# Second-order anharmonicity constants of an asymmetric top

I derive the constants $x_{rs}$ in the vibrational term value

$$E=E_0+\sum_r\omega_rN_r+\sum_{r\le s}x_{rs}N_rN_s,\qquad N_r=n_r+\tfrac12, \tag{1}$$

by second-order vibrational perturbation theory (VPT2). Energies are divided by $hc$. The $\omega_r>0$ are harmonic wavenumbers, the $n_r$ are vibrational quantum numbers, and $E_0$ is independent of the $n_r$.

## Premises

**Molecule.** The nuclei move on one Born–Oppenheimer surface $V$, smooth near a nonlinear equilibrium with three different principal moments of inertia $I_a$. I leave out spin and take total angular momentum $J=0$.

**Hamiltonian.** In the Eckart frame, atom $i$ is displaced by $m_i^{-1/2}\sum_r\mathbf l_{ir}Q_r$, where the $Q_r$ are normal coordinates and the mode vectors $\mathbf l_r$ are orthonormal. Watson's Hamiltonian for $J=0$ is

$$\hat H=\tfrac12\sum_rP_r^2+V+\frac{\hbar^2}{2}\sum_{ab}\mu_{ab}\pi_a\pi_b-\frac{\hbar^2}{8}\sum_a\mu_{aa},$$

$$\hbar\pi_a=\sum_{rs}\zeta^a_{rs}Q_rP_s,\qquad \zeta^a_{rs}=\sum_i(\mathbf l_{ir}\times\mathbf l_{is})_a=-\zeta^a_{sr}.$$

The inverse effective inertia tensor $\mu_{ab}$ equals $\delta_{ab}/I_a$ at equilibrium. I define $B_a=\hbar^2/(2hcI_a)$ and dimensionless variables with $[q_r,p_s]=i\delta_{rs}$ by

$$Q_r=\sqrt{\frac{\hbar}{2\pi c\,\omega_r}}\;q_r,\qquad P_r=\sqrt{2\pi c\,\hbar\,\omega_r}\;p_r .$$

The force constants $\phi_{rst}$ and $\phi_{rstu}$ are the third and fourth derivatives of $V/hc$ with respect to the $q$'s at equilibrium. They are symmetric in their indices. Sums are unrestricted unless marked.

**Ordering.** I multiply all masses by $\lambda^{-4}$ at fixed $V$. Then $\omega_r\propto\lambda^2$, the displacement per unit $q_r$ is proportional to $\lambda$, and $B_a\propto\lambda^4$. Relative to $\omega_r$, the cubic potential is therefore of order $\lambda$, and the quartic potential and $B_a$ are of order $\lambda^2$. The dependence of $\mu_{ab}$ on the $q$'s starts at order $\lambda^3$. I keep terms through $\lambda^2$ and then set $\lambda=1$, so that $\hat H/hc=H_0+H_1+H_2$ with

$$H_0=\tfrac12\sum_r\omega_r(p_r^2+q_r^2),\qquad H_1=\tfrac16\sum_{rst}\phi_{rst}q_rq_sq_t,$$

$$H_2=\tfrac1{24}\sum_{rstu}\phi_{rstu}q_rq_sq_tq_u+\sum_aB_a\pi_a^2-\tfrac14\sum_aB_a .$$

**No resonance.** The harmonic level under study is not degenerate with another level of the same symmetry. In addition, $\omega_s\ne2\omega_r$ and $\omega_t\ne\omega_r+\omega_s$ for all modes.

## The perturbation sum

Each cubic monomial is odd in at least one coordinate, so $\langle n|H_1|n\rangle=0$. Nondegenerate Rayleigh–Schrödinger theory then gives the leading correction

$$E^{(2)}=\langle n|H_2|n\rangle-\sum_{n'\ne n}\frac{|\langle n'|H_1|n\rangle|^2}{\sum_r\omega_r(n'_r-n_r)}. \tag{2}$$

For one oscillator, $\langle n+1|q|n\rangle=\sqrt{(n+1)/2}$. Matrix multiplication gives

$$\begin{aligned}
\langle n\pm1|q|n\rangle^2&=\tfrac12(N\pm\tfrac12),\\
\langle n\pm2|q^2|n\rangle^2&=\tfrac14(N\pm\tfrac12)(N\pm\tfrac32),\\
\langle n\pm1|q^3|n\rangle&=\tfrac32(N\pm\tfrac12)\langle n\pm1|q|n\rangle,\\
\langle n\pm3|q^3|n\rangle^2&=\tfrac18(N\pm\tfrac12)(N\pm\tfrac32)(N\pm\tfrac52).
\end{aligned}$$

These expressions vanish when the final quantum number would be negative, so the lowest states need no separate treatment. The diagonal elements I need are

$$\langle q^2\rangle=\langle p^2\rangle=N,\qquad\langle q^4\rangle=\tfrac32N^2+\tfrac38,\qquad\langle qp\rangle=-\langle pq\rangle=\tfrac i2 .$$

## Diagonal terms

By parity, the quartic monomials with a nonzero mean are $q_r^4$ and $q_r^2q_s^2$. The latter occurs six times in the unrestricted sum for each pair $r<s$. The quartic contribution is thus

$$E_{\rm quart}=\sum_r\frac{\phi_{rrrr}}{16}\left(N_r^2+\tfrac14\right)+\sum_{r<s}\frac{\phi_{rrss}}4N_rN_s. \tag{3}$$

For the Coriolis term I use the antisymmetry of $\zeta^a_{rs}$ to write

$$\pi_a=\sum_{r<s}\zeta^a_{rs}L_{rs},\qquad L_{rs}=\sqrt{\frac{\omega_s}{\omega_r}}\,q_rp_s-\sqrt{\frac{\omega_r}{\omega_s}}\,q_sp_r .$$

A product of $L$'s for two different pairs is odd in some mode and has zero mean. In $L_{rs}^2$, the two squares give $(\omega_s/\omega_r+\omega_r/\omega_s)N_rN_s$. The cross terms give $-\langle q_rp_r\rangle\langle p_sq_s\rangle-\langle p_rq_r\rangle\langle q_sp_s\rangle=-\tfrac12$. Hence

$$E_{\rm Cor}=\sum_aB_a\sum_{r<s}(\zeta^a_{rs})^2\left[\left(\frac{\omega_r}{\omega_s}+\frac{\omega_s}{\omega_r}\right)N_rN_s-\frac12\right]. \tag{4}$$

## Cubic terms in second order

Collecting equal monomials, I have

$$H_1=\tfrac16\sum_r\phi_{rrr}q_r^3+\tfrac12\sum_{r\ne s}\phi_{rrs}q_r^2q_s+\sum_{r<s<t}\phi_{rst}q_rq_sq_t .$$

This operator produces four patterns of change in the quantum numbers. Different patterns lead to different states $n'$, so their contributions to (2) add.

**One mode changes by one quantum.** Both $q_t^3$ and every $q_r^2q_t$ produce $\Delta n_t=\pm1$, so I add their amplitudes before squaring. The sum is $\langle n_t\pm1|q_t|n_t\rangle\,(G_t\pm\phi_{ttt}/8)$, where

$$G_t=\tfrac12S_t-\tfrac14\phi_{ttt}N_t,\qquad S_t=\sum_r\phi_{rrt}N_r ,$$

and $S_t$ includes $r=t$. The denominators are $\pm\omega_t$, and mode $t$ contributes

$$\begin{aligned}
&-\frac{(N_t+\frac12)(G_t+\phi_{ttt}/8)^2-(N_t-\frac12)(G_t-\phi_{ttt}/8)^2}{2\omega_t}\\
&\quad=-\frac{G_t^2+\frac12\phi_{ttt}N_tG_t+\phi_{ttt}^2/64}{2\omega_t}
=-\frac{S_t^2}{8\omega_t}+\frac{\phi_{ttt}^2(4N_t^2-1)}{128\,\omega_t}.
\end{aligned} \tag{5}$$

The last step completes the square with $G_t+\phi_{ttt}N_t/4=S_t/2$.

**One mode changes by three quanta.** The operator is $\phi_{rrr}q_r^3/6$ and the denominators are $\pm3\omega_r$. The upward and downward triple products differ by $9N_r^2+15/4$, which gives

$$-\frac{\phi_{rrr}^2}{36}\,\frac{9N_r^2+15/4}{8\cdot3\omega_r}=-\frac{\phi_{rrr}^2(12N_r^2+5)}{1152\,\omega_r}. \tag{6}$$

**Two modes change.** For an ordered pair $r\ne s$, the operator $\phi_{rrs}q_r^2q_s/2$ produces $\Delta n_r=2\sigma$ and $\Delta n_s=\tau$, with $\sigma,\tau=\pm1$. I combine each term with the one of opposite signs:

$$\begin{aligned}
&-\frac{\phi_{rrs}^2}{32}\sum_{\sigma\tau}\frac{(N_r^2+2\sigma N_r+\frac34)(N_s+\frac\tau2)}{2\sigma\omega_r+\tau\omega_s}
=-\frac{\phi_{rrs}^2}{32}\sum_\tau\frac{4N_rN_s+\tau(N_r^2+\frac34)}{2\omega_r+\tau\omega_s}\\
&\quad=\phi_{rrs}^2\,\frac{\omega_s(N_r^2+\frac34)-8\omega_rN_rN_s}{16(4\omega_r^2-\omega_s^2)}.
\end{aligned} \tag{7}$$

**Three modes change.** For three distinct modes, the changes $\sigma,\tau,\rho=\pm1$ give

$$-\frac{\phi_{rst}^2}{8}\sum_{\sigma\tau\rho}\frac{(N_r+\frac\sigma2)(N_s+\frac\tau2)(N_t+\frac\rho2)}{\sigma\omega_r+\tau\omega_s+\rho\omega_t}.$$

The denominator is odd under reversal of all three signs, so the even part of the numerator cancels. The odd part is $\frac12(\rho N_rN_s+\tau N_rN_t+\sigma N_sN_t)+\sigma\tau\rho/8$. The coefficient of $N_rN_s$ is therefore

$$\begin{aligned}
-\frac{\phi_{rst}^2}{8}\sum_{\sigma\tau}\frac1{\omega_t+\sigma\omega_r+\tau\omega_s}
&=-\frac{\phi_{rst}^2}{8}\left[\frac{2\omega_t}{\omega_t^2-(\omega_r+\omega_s)^2}+\frac{2\omega_t}{\omega_t^2-(\omega_r-\omega_s)^2}\right]\\
&=-\frac{\phi_{rst}^2}{2}\,\frac{\omega_t(\omega_t^2-\omega_r^2-\omega_s^2)}{D_{rst}},
\end{aligned} \tag{8}$$

where the product of the two denominators is

$$D_{rst}=\omega_r^4+\omega_s^4+\omega_t^4-2(\omega_r^2\omega_s^2+\omega_s^2\omega_t^2+\omega_r^2\omega_t^2).$$

The coefficients of $N_rN_t$ and $N_sN_t$ follow by permuting the indices.

## Collecting the constants

Every contribution is a constant or is quadratic in the $N$'s. This establishes the form (1), with the constants absorbed in $E_0$.

I first collect $N_r^2$. For each $s\ne r$, equation (5) with $t=s$ and equation (7) give

$$\phi_{rrs}^2\left[-\frac1{8\omega_s}+\frac{\omega_s}{16(4\omega_r^2-\omega_s^2)}\right]=-\frac{\phi_{rrs}^2}{16}\,\frac{8\omega_r^2-3\omega_s^2}{\omega_s(4\omega_r^2-\omega_s^2)}.$$

Equation (5) with $t=r$ and equation (6) give $(-\frac18+\frac1{32}-\frac1{96})\phi_{rrr}^2/\omega_r=-5\phi_{rrr}^2/(48\omega_r)$. This equals the preceding expression at $s=r$, so one unrestricted sum covers both cases. Adding (3), I obtain

$$\boxed{x_{rr}=\frac{\phi_{rrrr}}{16}-\frac1{16}\sum_s\phi_{rrs}^2\,\frac{8\omega_r^2-3\omega_s^2}{\omega_s(4\omega_r^2-\omega_s^2)}} \tag{9}$$

Next I collect $N_rN_s$ for $r\ne s$. The cross term of $S_t^2$ in (5) gives $-\phi_{rrt}\phi_{sst}/(4\omega_t)$ for every $t$. Equation (8) covers the modes $t$ other than $r$ and $s$. Equation (7) gives $-\phi_{rrs}^2\omega_r/[2(4\omega_r^2-\omega_s^2)]$, which equals (8) at $t=r$ because $D_{rsr}=\omega_s^2(\omega_s^2-4\omega_r^2)$. The reversed pair in (7) supplies $t=s$ in the same way. Adding (3) and (4), I obtain

$$\boxed{\begin{aligned}x_{rs}={}&\frac{\phi_{rrss}}4-\frac14\sum_t\frac{\phi_{rrt}\phi_{sst}}{\omega_t}-\frac12\sum_t\phi_{rst}^2\,\frac{\omega_t(\omega_t^2-\omega_r^2-\omega_s^2)}{D_{rst}}\\&+\sum_aB_a(\zeta^a_{rs})^2\left(\frac{\omega_r}{\omega_s}+\frac{\omega_s}{\omega_r}\right)\end{aligned}} \tag{10}$$

The no-resonance premise keeps all denominators nonzero. Raising $N_r$ from $\frac12$ to $\frac32$ in (1), with $x_{sr}=x_{rs}$, gives the fundamentals

$$\nu_r=\omega_r+2x_{rr}+\tfrac12\sum_{s\ne r}x_{rs}. \tag{11}$$

## Illustration: a model of SiH₂

I take the masses $m$ = 1.008 amu for H and $M$ = 27.977 amu for Si. I assume a right equilibrium angle and the potential

$$V=D_e\sum_{i=1}^2\left(1-e^{-\gamma(r_i-r_e)}\right)^2+\tfrac12k\left(\theta-\tfrac\pi2\right)^2 ,$$

with bond lengths $r_i$ and bond angle $\theta$ in radians. The assumed parameters are $r_e$ = 1.5 Å, $D_e$ = 3.5 eV, $\gamma$ = 1.5 Å⁻¹ and $k$ = 3 eV. All results below belong to this model.

Let $r_eu_i$ and $r_ev_i$ be the displacements of hydrogen $i$ relative to Si along and across its bond, with $v_i>0$ opening the angle. Then $r_i=r_e\sqrt{(1+u_i)^2+v_i^2}$ and $\theta-\pi/2=\eta_1+\eta_2$, with $\eta_i=\arctan[v_i/(1+u_i)]$. With $\Gamma=\gamma r_e$, the potential through fourth order follows from

$$V=D_e\Gamma^2\sum_i\left[u_i^2+u_iv_i^2-\Gamma u_i^3+\tfrac14v_i^4-(1+\tfrac32\Gamma)u_i^2v_i^2+\tfrac7{12}\Gamma^2u_i^4\right]+\tfrac12k(\eta_1+\eta_2)^2, \tag{12}$$

where $\eta_i=v_i-u_iv_i+u_i^2v_i-v_i^3/3$ to the order needed.

I place the bonds along $x$ and $y$ and order the mass-weighted displacements $\mathbf X=\sum_r\mathbf l_rQ_r$ as $(x_1,y_1,x_2,y_2,x_{\rm Si},y_{\rm Si})$. With $\epsilon=m/M$, I have $u_i=\mathbf b_i\cdot\mathbf X/(\sqrt m\,r_e)$ and $v_i=\mathbf e_i\cdot\mathbf X/(\sqrt m\,r_e)$, where

$$\mathbf b_1=(1,0,0,0,-\sqrt\epsilon,0),\qquad\mathbf b_2=(0,0,0,1,0,-\sqrt\epsilon),$$

$$\mathbf e_1=(0,-1,0,0,0,\sqrt\epsilon),\qquad\mathbf e_2=(0,0,-1,0,\sqrt\epsilon,0).$$

Put $\mathbf e=\mathbf e_1+\mathbf e_2$, $f=2D_e\gamma^2$, $\kappa=k/(fr_e^2)$ and $g=1+\epsilon$. The mass-weighted Hessian is $(f/m)(\mathbf b_1\mathbf b_1^T+\mathbf b_2\mathbf b_2^T+\kappa\,\mathbf e\mathbf e^T)$. Since $\mathbf b_i\cdot\mathbf b_j=g\delta_{ij}$, $\mathbf b_i\cdot\mathbf e=-\epsilon$ and $\mathbf e\cdot\mathbf e=2g$, its nonzero eigenvalues $(2\pi c\,\omega_r)^2=\Lambda_rf/m$ and their eigenvectors are given by

$$\Lambda_{1,2}=\tfrac12\left[g(1+2\kappa)\pm\sqrt{g^2(1-2\kappa)^2+8\kappa\epsilon^2}\right],\qquad\Lambda_3=g,$$

$$\mathbf l_1\propto\mathbf b_1+\mathbf b_2-\frac{2\kappa\epsilon\,\mathbf e}{g-\Lambda_2},\qquad\mathbf l_2\propto\mathbf e+\frac{\epsilon(\mathbf b_1+\mathbf b_2)}{g-\Lambda_2},\qquad\mathbf l_3\propto\mathbf b_1-\mathbf b_2 .$$

I normalise with positive factors, which fixes the signs of the cubic constants. The vectors are orthogonal to the translations and rotations, which are zero modes of the Hessian, so they satisfy the Eckart conditions. The symmetric stretch, bend and antisymmetric stretch have $\omega_1$ = 2098.4, $\omega_2$ = 862.7 and $\omega_3$ = 2098.1 cm⁻¹.

The mirror that exchanges the hydrogens reverses $q_3$ and $\pi_z$. Force constants odd in the index 3 therefore vanish, and so does $\zeta^z_{12}$. Because the modes lie in the plane, their cross products point along $z$, and I find $(\zeta^z_{13})^2$ = 0.00175 and $(\zeta^z_{23})^2$ = 0.998. The in-plane principal moments are $mr_e^2$ and $mr_e^2M/(M+2m)$. Their sum is $I_z$, which gives $B_z$ = 3.85 cm⁻¹.

Differentiating (12) gives the force constants in cm⁻¹:

| Cubic | Value | Quartic | Value |
|---|---|---|---|
| $\phi_{111}$ | -857.3 | $\phi_{1111}$ | 272.2 |
| $\phi_{112}$ | -20.4 | $\phi_{2222}$ | 74.6 |
| $\phi_{122}$ | 203.9 | $\phi_{3333}$ | 272.4 |
| $\phi_{222}$ | 6.8 | $\phi_{1122}$ | -144.3 |
| $\phi_{133}$ | -858.1 | $\phi_{1133}$ | 273.0 |
| $\phi_{233}$ | 2.0 | $\phi_{2233}$ | -151.0 |

Equations (9) and (10) then give, in cm⁻¹:

| Constant | Quartic part | Cubic part | Coriolis part | Total |
|---|---|---|---|---|
| $x_{11}$ | 17.01 | -36.55 | 0 | -19.54 |
| $x_{22}$ | 4.66 | -6.30 | 0 | -1.64 |
| $x_{33}$ | 17.03 | -36.55 | 0 | -19.52 |
| $x_{12}$ | -36.08 | 33.40 | 0 | -2.67 |
| $x_{13}$ | 68.26 | -146.12 | 0.01 | -77.86 |
| $x_{23}$ | -37.75 | 20.84 | 10.91 | -6.00 |

Although $J=0$, the Coriolis part of $x_{23}$ is larger in magnitude than $x_{23}$ itself.

The constants $x_{12}$, $x_{22}$ and $x_{23}$ are plotted from (9) and (10) against $\omega_2$, with $\omega_1$, $\omega_3$, $B_z$, $\zeta^z_{23}$ and all the $\phi$'s held at the model's values. As $\omega_2$ approaches the excluded resonance at $\omega_1/2$ = 1049.2 cm⁻¹, the small denominator $4\omega_2^2-\omega_1^2$ drives $x_{12}$ up and $x_{22}$ down. The constant $x_{23}$ has no such denominator, and its slow variation comes almost entirely from the Coriolis part.

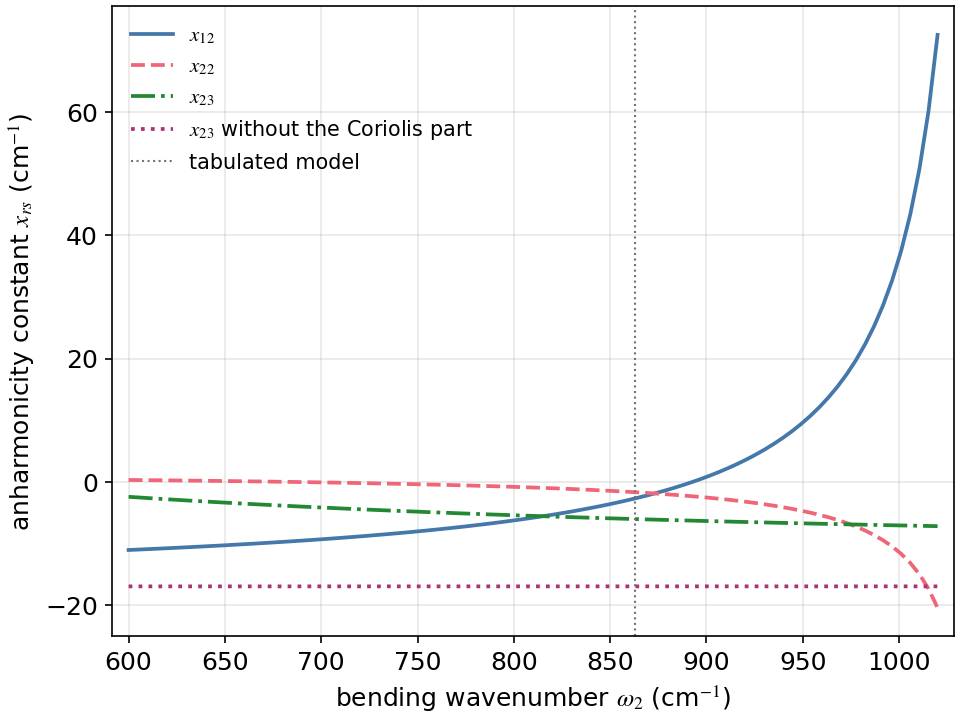

The ground state and the three fundamentals meet the nondegeneracy premise: the two stretching fundamentals have opposite mirror symmetry, and $2\omega_2<\omega_1<3\omega_2$ separates the symmetric stretch from the bending overtones. Equation (11) gives the model's fundamentals as $\nu_1$ = 2019.0, $\nu_2$ = 855.1 and $\nu_3$ = 2017.1 cm⁻¹.